\section*{The zero mode of a tunnelling path and the Jacobian of its centre}

\subsection*{Premises}

A particle of mass $m$ moves on a line in a smooth potential $V(x)$, with no coupling to an environment. The potential has a minimum at $x=0$, where $V(0)=0$ and $V''(0)=m\omega^2$ with $\omega>0$. With $H$ the Hamiltonian, the kernel for an interval $T$ of imaginary time $\tau$ is
\begin{equation}\label{eq:kernel}
G=\langle x_f|e^{-HT/\hbar}|0\rangle=\int\mathcal{D}x\,e^{-S[x]/\hbar},
\qquad
S[x]=\int_{-T/2}^{T/2}\Big[\frac{m}{2}\dot x^2+V(x)\Big]d\tau .
\end{equation}
A dot means $d/d\tau$. The end point $x_f$ is either the starting minimum or a neighbouring minimum of the same depth and curvature. We suppose that the action has a nonconstant stationary path $x_b(\tau)$, of finite action $S_0$, that leaves $0$ as $\tau\to-\infty$ and reaches $x_f$ as $\tau\to+\infty$. It is called a bounce if $x_f=0$ and an instanton otherwise. We seek the contribution to $G$ of the paths near $x_b$, under three premises.

\begin{itemize}
\item[(i)] The action is large, $S_0\gg\hbar$, and we work to leading order in $\hbar$, expanding $S$ to second order about a stationary path.
\item[(ii)] The interval is long, $\omega T\gg1$. The path $x_b$ and the eigenvalues belonging to it are taken in the limit $T\to\infty$, and integrals without limits run over the whole line.
\item[(iii)] The deviation $\eta$ from a stationary path vanishes at the ends of the interval and is expanded in real orthonormal functions $u_n$. The measure is
\begin{equation}\label{eq:measure}
\eta=\sum_n c_nu_n,\qquad \int u_nu_k\,d\tau=\delta_{nk},\qquad
\mathcal{D}x=\mathcal{N}\prod_n\frac{dc_n}{\sqrt{2\pi\hbar}} .
\end{equation}
A ratio of infinite products is defined by keeping equally many modes in both path integrals and letting their number grow.
\end{itemize}

The constant $\mathcal{N}$ is the same for each stationary path, because a shift of origin and a change of orthonormal basis have unit Jacobian. At each stop below, write down your prediction before reading on.

\subsection*{Step 1. The Gaussian expansion}

Put $x=x_b+\eta$ in the action and integrate the kinetic term by parts. The term linear in $\eta$ is $\int[-m\ddot x_b+V'(x_b)]\eta\,d\tau$. It vanishes for arbitrary $\eta$ because $x_b$ is stationary, so that
\begin{equation}\label{eq:eom}
m\ddot x_b=V'(x_b).
\end{equation}
To second order there remains
\begin{equation}\label{eq:quad}
S=S_0+\frac12\int\eta\,M\eta\,d\tau,\qquad
M=-m\frac{d^2}{d\tau^2}+V''(x_b(\tau)).
\end{equation}
Choose the $u_n$ to be eigenfunctions of $M$, with eigenvalues $\lambda_n$. Then $S=S_0+\frac12\sum_n\lambda_nc_n^2$, and the path integral separates into factors
\begin{equation}\label{eq:gauss}
\int\frac{dc_n}{\sqrt{2\pi\hbar}}\,e^{-\lambda_nc_n^2/2\hbar}=\lambda_n^{-1/2},\qquad \lambda_n>0 .
\end{equation}
For the constant path $x=0$ the action is zero and the operator is $M_0=-m\,d^2/d\tau^2+m\omega^2$, whose eigenvalues are positive. Its Gaussian integral is the kernel of the harmonic oscillator between the points $0$ and $0$:
\begin{equation}\label{eq:G0}
G_0=\mathcal{N}(\det M_0)^{-1/2}=\sqrt{\frac{m\omega}{2\pi\hbar\sinh\omega T}} .
\end{equation}
Dividing by $G_0$ will remove $\mathcal{N}$.

\begin{quote}
\textbf{Stop and predict.} The potential does not depend on $\tau$. How does the action of $x_b(\tau-\tau_0)$ depend on $\tau_0$, and what does that imply for the eigenvalues of $M$?
\end{quote}

\subsection*{Step 2. The velocity is a zero mode}

A change of integration variable shows that each translate $x_b(\tau-\tau_0)$ has the action $S_0$. The action is therefore flat along the direction of translation, which is the direction of $\dot x_b$. To express this through $M$, differentiate \eqref{eq:eom} with respect to $\tau$:
\begin{equation}\label{eq:zero}
m\frac{d^2\dot x_b}{d\tau^2}=V''(x_b)\,\dot x_b,
\qquad\text{that is,}\qquad M\dot x_b=0 .
\end{equation}
Near either end point, \eqref{eq:eom} becomes the linear equation of an inverted oscillator, and the solution that approaches the minimum does so as $e^{-\omega|\tau|}$. Hence $\dot x_b$ is square integrable and is an eigenfunction with eigenvalue $\lambda_0=0$.

This eigenvalue is nondegenerate. The Wronskian of two solutions of $Mu=0$ is constant; if both decay at infinity the constant is zero, and the two are proportional.

Formula \eqref{eq:gauss} cannot be used for this mode. Its integrand does not depend on $c_0$, and the integral over the whole $c_0$ axis diverges. To replace it we first need the normalised eigenfunction.

\begin{quote}
\textbf{Stop and predict.} Express $\int\dot x_b^2\,d\tau$ through $S_0$ and $m$ without solving for $x_b$. Start from a first integral of \eqref{eq:eom}.
\end{quote}

\subsection*{Step 3. The norm of the zero mode}

Multiplying \eqref{eq:eom} by $\dot x_b$ shows that $\frac12m\dot x_b^2-V(x_b)$ is constant. Both terms vanish as $\tau\to-\infty$, so
\begin{equation}\label{eq:energy}
\frac{m}{2}\dot x_b^2=V(x_b).
\end{equation}
The kinetic and potential terms thus contribute equally to the action, and $S_0=m\int\dot x_b^2\,d\tau$. The squared norm of the velocity and the normalised zero mode are
\begin{equation}\label{eq:norm}
\int\dot x_b^2\,d\tau=\frac{S_0}{m},\qquad
u_0=\sqrt{\frac{m}{S_0}}\;\dot x_b .
\end{equation}

\begin{quote}
\textbf{Stop and predict.} Move the centre of the path by a small amount $\delta\tau_0$. Which coefficient $c_n$ changes to first order, and by how much?
\end{quote}

\subsection*{Step 4. Trading the amplitude for the centre}

Taylor expansion and \eqref{eq:norm} give
\begin{equation}\label{eq:shift}
x_b(\tau-\delta\tau_0)=x_b(\tau)-\delta\tau_0\sqrt{\frac{S_0}{m}}\;u_0(\tau)+O(\delta\tau_0^2).
\end{equation}
To first order the shift changes $c_0$ by $-\sqrt{S_0/m}\,\delta\tau_0$ and leaves the other coefficients alone. This suggests the Jacobian $\sqrt{S_0/m}$. However, \eqref{eq:shift} concerns small shifts of the path $x_b$ itself, whereas the path integral includes shifts comparable with $T$ and paths that fluctuate.

To cover these, assign a centre to each path $x(\tau)$ that lies near some translate of $x_b$. Define
\begin{equation}\label{eq:f}
f(\tau_0)=\int\big[x(\tau)-x_b(\tau-\tau_0)\big]\,u_0(\tau-\tau_0)\,d\tau .
\end{equation}
This is the coefficient $c_0$ of the path in the basis centred on $\tau_0$. The centre is defined by $f(\tau_0)=0$, so that the deviation from the translate has no component along the zero mode.

Write $x(\tau)=x_b(\tau-\tau_0)+\eta(\tau-\tau_0)$ and differentiate \eqref{eq:f} with respect to $\tau_0$ at fixed $x(\tau)$. The bracket supplies $+\dot x_b$ and the last factor supplies $-\dot u_0$:
\begin{equation}\label{eq:fprime}
\frac{df}{d\tau_0}=\int\dot x_b\,u_0\,d\tau-\int\eta\,\dot u_0\,d\tau
=\sqrt{\frac{S_0}{m}}-\int\eta\,\dot u_0\,d\tau .
\end{equation}
For small $\eta$ this derivative is positive, so the zero of $f$ is simple and locally unique. The rule for the delta function of a function, applied around that zero, gives
\begin{equation}\label{eq:unity}
1=\int d\tau_0\,\frac{df}{d\tau_0}\,\delta\big(f(\tau_0)\big).
\end{equation}

Insert \eqref{eq:unity} in the path integral and take the integral over $\tau_0$ last. At each $\tau_0$ use the basis centred there, which premise (iii) allows. The delta function becomes $\delta(c_0)$ and removes the integral over $c_0$, but leaves its factor $1/\sqrt{2\pi\hbar}$. The contribution of the paths near the translates of $x_b$ is then
\begin{equation}\label{eq:G1}
G_1=\mathcal{N}\int\frac{d\tau_0}{\sqrt{2\pi\hbar}}
\int\prod_{n\ne0}\frac{dc_n}{\sqrt{2\pi\hbar}}
\Big[\sqrt{\frac{S_0}{m}}-\sum_{k\ne0}c_k\int u_k\dot u_0\,d\tau\Big]e^{-S/\hbar}.
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The square bracket is the Jacobian, and it depends on the fluctuations. Does its second term contribute at leading order in $\hbar$?
\end{quote}

\subsection*{Step 5. The Jacobian at leading order}

It does not. The substitution $c_k=\sqrt{\hbar}\,b_k$ removes $\hbar$ from the Gaussian weights and gives the second term a factor $\sqrt{\hbar}$ that the first term lacks. Under premise (i) the change of variable is therefore
\begin{equation}\label{eq:jac}
\frac{dc_0}{\sqrt{2\pi\hbar}}\;\longrightarrow\;\sqrt{\frac{S_0}{2\pi\hbar m}}\;d\tau_0 .
\end{equation}
The remaining integrand does not depend on $\tau_0$, so by premise (ii) the integral over the centre gives $T$. The divergent integral of Step 2 has become a factor proportional to the time available for the event.

If the other eigenvalues are positive, \eqref{eq:gauss} applies to each of them. With $\det{}'$ denoting the product of eigenvalues with the zero omitted, division by \eqref{eq:G0} gives
\begin{equation}\label{eq:KM}
\frac{G_1}{G_0}=KT,\qquad
K=\sqrt{\frac{S_0}{2\pi\hbar m}}\left(\frac{\det{}'M}{\det M_0}\right)^{-1/2}e^{-S_0/\hbar}.
\end{equation}

The signs of the eigenvalues follow from the nodes of $\dot x_b$. Equation \eqref{eq:eom} is invariant under time reversal, so a solution that stops at a finite time retraces itself afterwards, and one that stops twice is periodic. The velocity of an instanton therefore has no node, and that of a bounce has one. By Sturm's oscillation theorem the zero mode is the lowest mode of an instanton, and \eqref{eq:KM} holds as written. A bounce has one negative eigenvalue, whose integral is treated in Step 8.

\begin{quote}
\textbf{Stop and predict.} Divide $M$ and $M_0$ by $m$, so that both have unit kinetic term. What power of $m$ comes out of the ratio of determinants, and what is left of the mass in $K$?
\end{quote}

\subsection*{Step 6. The mass cancels}

Define
\begin{equation}\label{eq:L}
L=\frac{M}{m}=-\frac{d^2}{d\tau^2}+\frac{V''(x_b)}{m},\qquad
L_0=\frac{M_0}{m}=-\frac{d^2}{d\tau^2}+\omega^2 .
\end{equation}
The eigenfunctions are unchanged and each eigenvalue is divided by $m$. If $p$ modes are kept, $\det M_0$ has $p$ factors and $\det{}'M$ has $p-1$. Hence
\begin{equation}\label{eq:count}
\frac{\det{}'M}{\det M_0}=\frac{m^{p-1}}{m^{p}}\,\frac{\det{}'L}{\det L_0}
=\frac1m\,\frac{\det{}'L}{\det L_0}
\end{equation}
for each $p$, and so also in the limit. The power $-1/2$ turns $1/m$ into $\sqrt m$, which cancels the $1/\sqrt m$ of the Jacobian \eqref{eq:jac}. The result is
\begin{equation}\label{eq:K}
\boxed{\;K=\sqrt{\frac{S_0}{2\pi\hbar}}\left(\frac{\det{}'L}{\det L_0}\right)^{-1/2}e^{-S_0/\hbar}\;}
\end{equation}
The dimensions confirm the counting. The eigenvalues of $L$ are inverse times squared, and the numerator has one fewer than the denominator. The ratio is thus a time squared, and $K$ is an inverse time, as $G_1/G_0=KT$ requires.

\subsection*{Step 7. The cubic bounce and its determinant}

Take the potential
\begin{equation}\label{eq:cubic}
V(x)=\frac12m\omega^2x^2\Big(1-\frac{x}{a}\Big),\qquad a>0 .
\end{equation}
It has a barrier of height $V_b=\frac{2}{27}m\omega^2a^2$ at $x=2a/3$ and returns to zero at $x=a$. Equation \eqref{eq:energy} reads $\dot x_b^2=\omega^2x_b^2(1-x_b/a)$. With $s=\omega\tau/2$, the solution that turns at $x=a$ when $\tau=0$ is
\begin{equation}\label{eq:bounce}
x_b=a\operatorname{sech}^2s,\qquad
\dot x_b=-a\omega\operatorname{sech}^2s\,\tanh s ,
\end{equation}
as follows from $1-\operatorname{sech}^2s=\tanh^2s$. Put $w=\tanh s$, so that $dw=(1-w^2)\,ds$ and $d\tau=2\,ds/\omega$. The norm \eqref{eq:norm} then gives the action:
\begin{equation}\label{eq:S0}
S_0=2m\omega a^2\int_{-1}^{1}w^2(1-w^2)\,dw=\frac{8}{15}m\omega a^2=\frac{36}{5}\frac{V_b}{\omega}.
\end{equation}
Since $V''=m\omega^2(1-3x/a)$, the fluctuation operator is
\begin{equation}\label{eq:Lcubic}
L=-\frac{d^2}{d\tau^2}+\omega^2\big(1-3\operatorname{sech}^2s\big).
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The full determinant of $L$ vanishes. How can $\det{}'L$ be extracted from the determinant of $L+z$, with $z$ a constant? What sign do you expect?
\end{quote}

Adding $z$ raises each eigenvalue by $z$, so the zero mode contributes the factor $z$. Dividing it out gives
\begin{equation}\label{eq:Dz}
\frac{\det{}'L}{\det L_0}=\lim_{z\to0}\frac{D(z)}{z},\qquad
D(z)=\frac{\det(L+z)}{\det(L_0+z)} ,
\end{equation}
and the one negative eigenvalue should make this limit negative.

We find $D$ from the Gelfand--Yaglom theorem, which holds for two operators with the same kinetic term and with eigenfunctions vanishing at both ends. Solve $(L+z)\psi=0$ and $(L_0+z)\psi_0=0$, each with value $0$ and slope $1$ at $\tau=-T/2$. The theorem states that $D=\psi(T/2)/\psi_0(T/2)$.

For $z>-\omega^2$ the first equation is
\begin{equation}\label{eq:psi}
\frac{d^2\psi}{ds^2}=\big(\kappa^2-12\operatorname{sech}^2s\big)\psi,\qquad
\kappa=2\sqrt{1+z/\omega^2},
\end{equation}
and the second is the same without the $\operatorname{sech}^2s$ term. Substituting $e^{\kappa s}P(w)$ for $\psi$ and cancelling a factor $1-w^2$ gives
\begin{equation}\label{eq:Pode}
(1-w^2)\frac{d^2P}{dw^2}+2(\kappa-w)\frac{dP}{dw}+12P=0 .
\end{equation}
Inserting a cubic polynomial and matching powers of $w$ yields
\begin{equation}\label{eq:P}
P(w)=-15w^3+15\kappa w^2+(9-6\kappa^2)w+\kappa^3-4\kappa ,
\end{equation}
with end values $P(\pm1)=(\kappa\mp1)(\kappa\mp2)(\kappa\mp3)$.

Far to the left the two equations coincide, so $\psi$ and $\psi_0$ start as the same combination of $e^{\kappa s}$ and $e^{-\kappa s}$. As $T\to\infty$ the decaying part dies away before the bounce is reached, and both become the same multiple of $e^{\kappa s}$. The function $\psi_0$ keeps this form, while $\psi$ acquires the factor $P(w)/P(-1)$. At the right end $w\to1$, and therefore
\begin{equation}\label{eq:D}
D(z)=\frac{(\kappa-1)(\kappa-2)(\kappa-3)}{(\kappa+1)(\kappa+2)(\kappa+3)} .
\end{equation}

Where $D$ vanishes, the solution has no growing part at either end and is a bound state of $L$ with eigenvalue $-z=\omega^2(1-\kappa^2/4)$. The zeros $\kappa=3,2,1$ give the eigenvalues $-\frac54\omega^2$, $0$ and $\frac34\omega^2$, in agreement with the count of nodes in Step 5. Near $z=0$ we have $\kappa-2=z/\omega^2+O(z^2)$, so \eqref{eq:Dz} becomes
\begin{equation}\label{eq:detratio}
\frac{\det{}'L}{\det L_0}=\frac{1}{\omega^2}\,\frac{(1)(-1)}{3\cdot4\cdot5}=-\frac{1}{60\,\omega^2}.
\end{equation}

Three sign changes, one for each bound state of $L$, appear when $D(z)$ of \eqref{eq:D} is plotted against $z/\omega^2$: the negative mode gives the crossing at $z=\frac54\omega^2$, the zero mode that at $z=0$, and the positive mode that at $z=-\frac34\omega^2$. The straight line is the tangent at $z=0$, whose slope is the ratio \eqref{eq:detratio}. This slope is negative because exactly one eigenvalue of $L+z$ lies below zero for $0<z<\frac54\omega^2$.

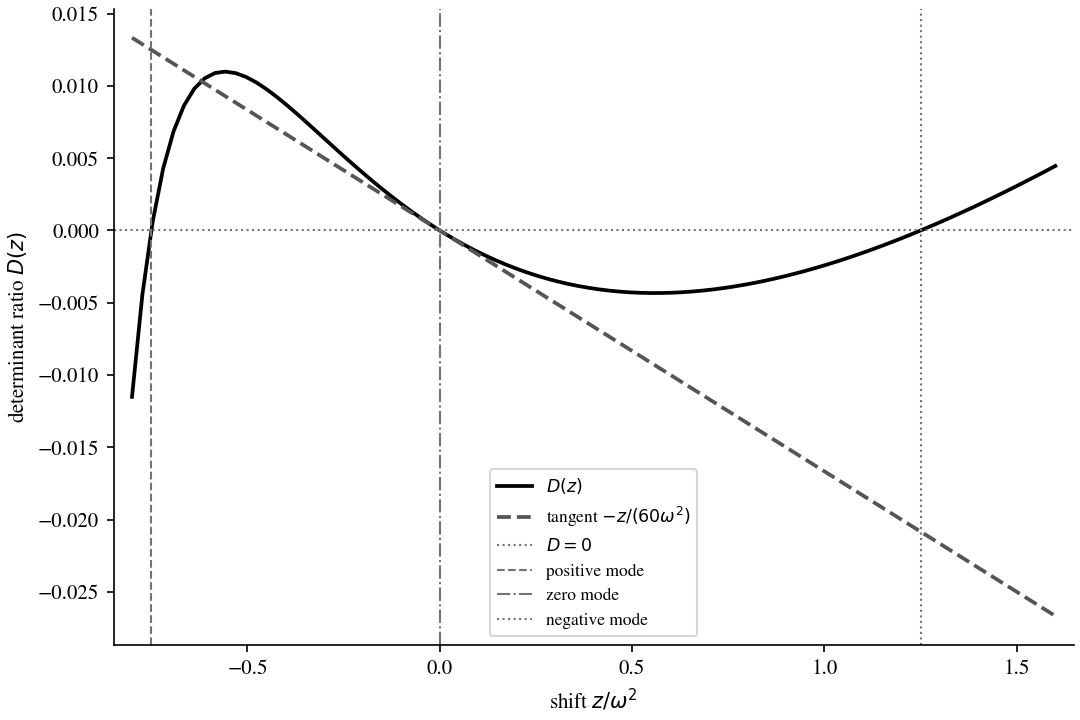

\begin{quote}
\textbf{Stop and predict.} With a negative ratio, \eqref{eq:K} is imaginary. What does an imaginary part of the energy describe, and does the whole Gaussian integral over the negative mode contribute to it?
\end{quote}

\subsection*{Step 8. From the weight to the decay rate}

Consider the paths $y\,x_b(\tau)$ with a real scale factor $y$. In the cubic potential their action has the form $A_2y^2-A_3y^3$. It equals $S_0$ and is stationary at $y=1$, so $A_2-A_3=S_0$ and $2A_2=3A_3$. Thus
\begin{equation}\label{eq:scale}
S[y\,x_b]=S_0\,(3y^2-2y^3).
\end{equation}
The action rises from the constant path to a maximum at the bounce and then falls without bound, so the integral along real paths diverges. We define the kernel of the metastable state by a further premise.

\begin{itemize}
\item[(iv)] The contour follows real paths from the constant path to the bounce. There it turns into the imaginary direction of the negative mode, along which the action rises, on the side that makes the state decay.
\end{itemize}

The real segment contributes nothing imaginary. The other segment starts at the saddle and covers half of a Gaussian. With $\lambda_-<0$ the negative eigenvalue of $M$, it gives
\begin{equation}\label{eq:half}
\int_0^{i\infty}\frac{dc}{\sqrt{2\pi\hbar}}\,e^{|\lambda_-|c^2/2\hbar}=\frac{i}{2}\,|\lambda_-|^{-1/2}.
\end{equation}
The eigenvalue still enters with the power $-1/2$, so the cancellation of the mass in Step 6 is unaffected. The imaginary weight of a bounce per unit time is $K_b=\frac{i}{2}|K|$, where $|K|$ is \eqref{eq:K} with the absolute value of the ratio of determinants.

\begin{itemize}
\item[(v)] Bounces are dilute: their separations are large compared with their duration $1/\omega$, and their weights multiply.
\end{itemize}

The ordered centres of $n$ bounces fill a volume $T^n/n!$. Summing over $n$, and using \eqref{eq:G0} for $\omega T\gg1$, we obtain
\begin{equation}\label{eq:gas}
G=G_0\sum_{n=0}^{\infty}\frac{(K_bT)^n}{n!}
=\sqrt{\frac{m\omega}{\pi\hbar}}\;e^{-(\omega/2-K_b)T}.
\end{equation}
Comparison with $e^{-ET/\hbar}$ gives the complex energy $E=\hbar\omega/2-\hbar K_b$. In real time $t$ the probability of remaining in the well is $|e^{-iEt/\hbar}|^2=e^{-\Gamma t}$, with $\Gamma=-2\operatorname{Im}E/\hbar=|K|$. The factor $2$ from squaring the amplitude cancels the $1/2$ of \eqref{eq:half}. Inserting \eqref{eq:detratio} and \eqref{eq:S0} gives
\begin{equation}\label{eq:Gamma}
\Gamma=\sqrt{\frac{S_0}{2\pi\hbar}}\;\sqrt{60}\,\omega\;e^{-S_0/\hbar}
=6\omega\sqrt{\frac{6V_b}{\pi\hbar\omega}}\;\exp\Big(-\frac{36V_b}{5\hbar\omega}\Big).
\end{equation}
The terms of largest modulus in \eqref{eq:gas} have $n$ near $|K_b|T$, which corresponds to a mean separation $2/\Gamma$. Premise (v) therefore requires $\Gamma\ll\omega$.

\subsection*{Step 9. A current-biased junction}

Model a current-biased Nb junction as an ideal Josephson element of critical current $I_c$ in parallel with a capacitance $C$, without damping and in the lowest state of its well. Let $\varphi$ be the phase difference and $q$ the elementary charge. By the Josephson relations the supercurrent is $I_c\sin\varphi$ and the voltage is $(\hbar/2q)\,d\varphi/dt$. Conservation of current at a bias $I$ gives
\begin{equation}\label{eq:junction}
C\,\frac{\hbar}{2q}\frac{d^2\varphi}{dt^2}+I_c\sin\varphi=I .
\end{equation}
Multiplied by $\hbar/2q$, this is Newton's equation for the coordinate $\varphi$, with mass and potential
\begin{equation}\label{eq:washboard}
m=C\Big(\frac{\hbar}{2q}\Big)^2,\qquad
U(\varphi)=-E_J(\cos\varphi+\gamma\varphi),
\end{equation}
where $E_J=\hbar I_c/2q$ and $\gamma=I/I_c$. For $0<\gamma<1$ there is a minimum at $\varphi_0=\arcsin\gamma$. With $x=\varphi-\varphi_0$,
\begin{equation}\label{eq:expand}
U(\varphi)-U(\varphi_0)=\frac12E_J\sqrt{1-\gamma^2}\;x^2-\frac16E_J\gamma\,x^3+O(x^4).
\end{equation}
We define the model's potential by the two terms shown. Comparison with \eqref{eq:cubic} gives
\begin{equation}\label{eq:params}
\omega^2=\frac{E_J}{m}\sqrt{1-\gamma^2},\qquad
a=\frac{3\sqrt{1-\gamma^2}}{\gamma},\qquad
V_b=\frac{2E_J(1-\gamma^2)^{3/2}}{3\gamma^2}.
\end{equation}

\begin{quote}
\textbf{Stop and predict.} The capacitance sets the mass, and the mass cancelled in \eqref{eq:K}. Is the decay rate independent of $C$?
\end{quote}

It is not, because the cancellation removed the explicit factor of $m$ and left the mass inside $S_0$ and $L$. At fixed $I$ and $I_c$ the barrier $V_b$ is fixed, while $\omega\propto C^{-1/2}$. By \eqref{eq:S0} the exponent $S_0/\hbar$ grows as $C^{1/2}$.

Take the assumed parameters $I_c=10\,\mu\mathrm{A}$ and $C=1\,\mathrm{pF}$, and a bias $I=9.8\,\mu\mathrm{A}$, so that $\gamma=0.980$. The values that follow belong to this model and are not properties of niobium. Equations \eqref{eq:params} and \eqref{eq:S0} give
\begin{equation}\label{eq:num1}
\frac{\omega}{2\pi}=12.4\,\mathrm{GHz},\qquad
a=0.609,\qquad
V_b=0.112\,\mathrm{meV},\qquad
\frac{S_0}{\hbar}=15.81.
\end{equation}
The factors supplied by the zero mode and by the remaining modes are
\begin{equation}\label{eq:num2}
\sqrt{\frac{S_0}{2\pi\hbar}}=1.59,\qquad
\left|\frac{\det{}'L}{\det L_0}\right|^{-1/2}=\sqrt{60}\,\omega=602\,\mathrm{ns}^{-1}.
\end{equation}
Their product is $77.2$ times the oscillation frequency $\omega/2\pi$. Multiplying it by $e^{-S_0/\hbar}$, as \eqref{eq:Gamma} prescribes, gives
\begin{equation}\label{eq:num3}
\Gamma=130\,\mathrm{ms}^{-1}.
\end{equation}
The action exceeds $10\hbar$, in keeping with premise (i). In keeping with premise (v), the duration of a bounce, $1/\omega=12.9\,\mathrm{ps}$, is much shorter than the lifetime of the state in the well, $1/\Gamma=7.67\,\mu\mathrm{s}$.